Critical charge of a one-transistor DRAM cell with sense offset

A one-transistor DRAM cell that stores the full level Vdd is read by sharing its charge with a bitline precharged to Vdd/2. If the sense amplifier needs a bitline signal Vos to recognise the stored 1, the largest charge that the cell can lose without a misread is

Qc = Cs Vdd/2 − (Cs + Cb) Vos.

Here Cs is the storage capacitance and Cb the bitline capacitance. The same Qc applies to charge lost from the floating bitline, provided that cell and bitline have equalised again when the amplifier latches. Both statements are derived below, together with the critical charge for a loss that comes too late for equalisation.

1. Premises and conventions

(a) The storage node has potential Vs and a constant capacitance Cs to a plate at the fixed potential Vp. The bitline has potential Vb and a constant capacitance Cb to conductors at fixed potentials. All potentials are measured from ground.

(b) A stored 1 means Vs = Vdd and a stored 0 means Vs = 0. Leakage between the last refresh and the read is set to zero, so that the particle strike is the sole cause of loss.

(c) Before the read, the bitline and a reference bitline of equal capacitance Cb are precharged to Vdd/2 and then disconnected. From then until latching both float. The reference bitline has no cell connected to it.

(d) The wordline then turns on the access transistor, which conducts well enough for Vs and Vb to become equal. Charge injected by the wordline and by the transistor channel is set to zero.

(e) The amplifier compares the two bitlines through the signal

ΔV = Vb − Vref.

It has a threshold δ: it decides 1 if ΔV > δ and 0 if ΔV < δ. The thresholds of the amplifiers on the chip lie between −Vos and +Vos, with Vos ≥ 0. After its decision the amplifier drives the bitline to the corresponding supply rail. The access transistor is still on, so a wrong decision is also written into the cell.

(f) A strike removes positive charge from a node, which is the same as delivering electrons to it. A loss q > 0 therefore lowers the potential of an isolated node of capacitance C by q/C. The node potentials stay between 0 and Vdd, the range in which the capacitances are taken as constant.

2. The undisturbed signal

The charge on the storage node is Cs(Vs − Vp). The charge on the bitline is Cb Vb plus a constant set by the fixed potentials of its neighbours. These constants do not change during the read, so conservation of charge on the two connected nodes is a statement about

K = Cs Vs + Cb Vb.

For a stored 1, the value before the wordline rises is

K = Cs Vdd + Cb Vdd/2.

After equalisation both nodes have the common potential Vf, and K = (Cs + Cb) Vf. Hence

Vf = (Cs Vdd + Cb Vdd/2)/(Cs + Cb).

The reference bitline is still at Vdd/2. Subtracting it gives

ΔV = [Cs Vdd + Cb Vdd/2 − (Cs + Cb) Vdd/2]/(Cs + Cb)
   = Cs Vdd/[2(Cs + Cb)].

Call this undisturbed signal S:

S = Cs Vdd/[2(Cs + Cb)].

The numerator of S(Cs + Cb) = Cs Vdd/2 is the surplus charge of the cell, counted from the state in which the storage node sits at the precharge level.

3. Loss of charge from the cell

Let a strike remove the charge q from the storage node before the wordline rises. The cell potential falls to Vdd − q/Cs, and

K = Cs(Vdd − q/Cs) + Cb Vdd/2 = Cs Vdd + Cb Vdd/2 − q.

Dividing by Cs + Cb and subtracting Vdd/2 gives

ΔV = (Cs Vdd/2 − q)/(Cs + Cb) = S − q/(Cs + Cb).

An amplifier with threshold δ misreads the 1 when ΔV < δ. Multiplying by the positive sum Cs + Cb turns this into

q > Cs Vdd/2 − (Cs + Cb) δ.

The right-hand side decreases as δ increases. The amplifier that tolerates the smallest loss therefore has δ = +Vos, and for it the boundary is

Qc = Cs Vdd/2 − (Cs + Cb) Vos = (Cs + Cb)(S − Vos).

A loss below Qc is read correctly by every amplifier within the stated range of thresholds. A loss above Qc causes a misread in the amplifier with δ = +Vos. At q = Qc the signal equals the threshold, and Qc is the boundary between the two outcomes.

The second form of Qc shows that a positive critical charge requires Vos < S. If Vos exceeds S, the worst amplifier misreads the 1 without any strike.

The cell potential at the boundary follows from Vdd − Qc/Cs:

Vs,crit = Vdd/2 + (1 + Cb/Cs) Vos.

With Vos = 0 the cell may fall to the precharge level. A required signal Vos at the amplifier raises this limit by more than Vos, because charge sharing divides the difference between cell and bitline by the factor 1 + Cb/Cs.

4. Loss of charge from the floating bitline

Now let the strike remove q from the bitline after precharge has ended and before the wordline rises. The cell remains at Vdd and the bitline falls to Vdd/2 − q/Cb. Then

K = Cs Vdd + Cb(Vdd/2 − q/Cb) = Cs Vdd + Cb Vdd/2 − q.

This is the value of K found for the loss from the cell. The equalised potential, the signal and the boundary are therefore the same, and the critical loss is again Qc. If the cell loses q1 and the bitline loses q2, K decreases by q1 + q2, and the condition for a misread in the worst amplifier is

q1 + q2 > Qc.

The floating state is essential to this step. While the precharge circuit still holds the bitline at Vdd/2, it replaces the lost charge, and K at the start of the read is unchanged.

Premise (f) adds a condition on the bitline. Its potential after losing Qc must not be below ground, so Qc/Cb ≤ Vdd/2. Inserting Qc and collecting terms gives

(Cs − Cb) Vdd/2 ≤ (Cs + Cb) Vos.

This is satisfied whenever Cs ≤ Cb, since the left side is then zero or negative and the right side is zero or positive.

5. Losses while the wordline is on

The argument so far uses equal potentials at latching. To see what happens when a strike comes shortly before latching, model the access transistor as a constant conductance G. Let is(t) and ib(t) be the currents by which the strike removes positive charge from the cell and from the bitline. With u = Vs − Vb, the node equations are

Cs dVs/dt = −G u − is,
Cb dVb/dt = +G u − ib.

Their sum contains no transistor current:

dK/dt = −(is + ib).

Dividing the first equation by Cs, the second by Cb, and subtracting gives

du/dt = −u/τ − is/Cs + ib/Cb, with τ = Cs Cb/[G(Cs + Cb)].

The bitline potential follows from K and u. Substituting Vs = Vb + u into K gives K = (Cs + Cb)Vb + Cs u, hence

Vb = (K − Cs u)/(Cs + Cb).

Let the wordline rise at t = 0 and the amplifier latch at t = T. The linear equation for u has the solution

u(T) = u(0) exp(−T/τ) + ∫ [ib(t)/Cb − is(t)/Cs] exp[−(T − t)/τ] dt,

with the integral taken from 0 to T. Take T so long that exp(−T/τ) may be set to zero; the undisturbed sharing is then complete. Inserting K(T) and u(T) into the expression for Vb, and subtracting Vdd/2, yields

ΔV = S − [1/(Cs + Cb)] ∫ { ib(t) [1 + (Cs/Cb) e(t)] + is(t) [1 − e(t)] } dt,

where e(t) = exp[−(T − t)/τ].

Consider a short current pulse that removes its charge at a time θ before latching. The integral then reduces to the charge multiplied by its weight at that time. Setting ΔV = Vos gives the critical charges

bitline: Qb(θ) = Qc/[1 + (Cs/Cb) exp(−θ/τ)],
cell: Qs(θ) = Qc/[1 − exp(−θ/τ)].

In the limit θ/τ → ∞ both become Qc. This is the precise sense in which losses from cell and bitline are equally fatal: the transistor must have time to redistribute them.

In the opposite limit θ → 0 the two cases separate. The bitline loss then acts on Cb alone, and

Qb(0) = Cb Qc/(Cs + Cb) = Cb(S − Vos).

This is smaller than Qc because the cell has not yet supplied its share of the missing charge. For the cell, Qs(θ) grows without bound as θ → 0, since the loss has no time to reach the bitline. The formula for Qs(θ) applies as long as the corresponding loss keeps the storage node within the range of premise (f).

6. The stored 0 and the reference bitline

For a stored 0 the initial value is K = Cb Vdd/2. A loss q from the cell or its bitline would give, in the linear model,

ΔV = −S − q/(Cs + Cb).

The loss makes the signal more negative and moves it away from the decision 1. A strike of the assumed polarity on these two nodes therefore does not turn a 0 into a 1.

The reference bitline behaves differently. If it loses qr while floating, its potential falls to Vdd/2 − qr/Cb, and the signal for a stored 0 becomes

ΔV = −S + qr/Cb.

The worst amplifier for a 0 has δ = −Vos and misreads when ΔV > −Vos. The critical loss is therefore

Qr = Cb(S − Vos) = Cb Qc/(Cs + Cb).

It equals Qb(0), because in both cases the full charge is taken from a single bitline capacitance. It does not depend on the time of the strike within the floating interval, since no cell is connected to the reference bitline. For a stored 1 the same loss adds qr/Cb to the signal and so increases the margin.

7. Dependence on the design parameters

Treating the four parameters as independent, differentiation of Qc gives

∂Qc/∂Vdd = Cs/2,
∂Qc/∂Vos = −(Cs + Cb),
∂Qc/∂Cs = Vdd/2 − Vos,
∂Qc/∂Cb = −Vos.

For Qc > 0 the offset satisfies Vos < S < Vdd/2, so the derivative with respect to Cs is positive. A larger storage capacitance raises the critical charge even though it also enters the offset term.

The bitline capacitance lowers Qc through the offset term. With Vos = 0 the critical charge is Cs Vdd/2 for every Cb: a larger bitline reduces the signal, but the sign of the signal still depends on the surplus charge of the cell. With Vos > 0 the equalised nodes must hold the additional charge (Cs + Cb)Vos, and each increment of Cb increases that requirement.

Solving for the supply voltage at which a prescribed critical charge Q is reached gives

Vdd = 2[Q + (Cs + Cb) Vos]/Cs.

The offset thus adds 2(1 + Cb/Cs)Vos to the supply voltage that the same Q would require with an ideal amplifier.

8. Numerical illustration: an embedded trench DRAM cell

Take a trench cell with Cs = 15 fF on a bitline with Cb = 15 fF. The supply voltage Vdd = 1.0 V and the required signal Vos = 50 mV are assumed parameters of this model cell.

The undisturbed signal is

S = Cs Vdd/[2(Cs + Cb)] = 250 mV.

It exceeds Vos, so the critical charge is positive. The surplus charge of the cell and the charge reserved for the amplifier are

Cs Vdd/2 = 7.50 fC,
(Cs + Cb) Vos = 1.50 fC.

Their difference is

Qc = 6 fC,

which corresponds to 3.74 × 10⁴ electrons.

The result can be followed through the read in both cases. If the cell loses Qc before the wordline rises, its potential falls from Vdd to 0.600 V while the bitline stays at 0.500 V. If the bitline loses Qc instead, it falls to 0.100 V while the cell stays at Vdd. Weighted by the two capacitances, either pair of potentials equalises at 0.550 V. The signal relative to the reference is then 50 mV, which is the required Vos.

For a late strike on the bitline, assume a delay θ = 3 τ before latching. The critical charge is then Qb(θ) = 5.72 fC. For a loss immediately before latching, or for a loss from the reference bitline during the read of a stored 0, it is 3 fC. For this cell, with Cs = Cb, that is half of Qc.

Section 5 derived the critical charges Qb(θ) and Qs(θ) for a strike at a time θ before latching. They are plotted here against θ/τ, starting at θ = τ, with Cs = 15 fF, Cb = 15 fF, Vdd = 1.0 V and Vos = 50 mV held fixed. As the delay grows, the bitline value rises towards Qc and the cell value falls towards it.

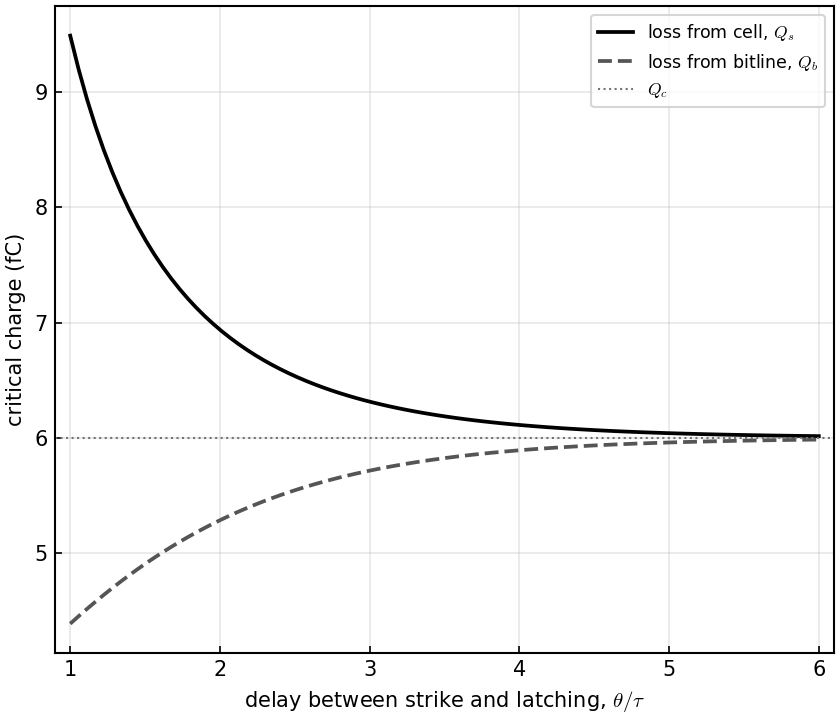

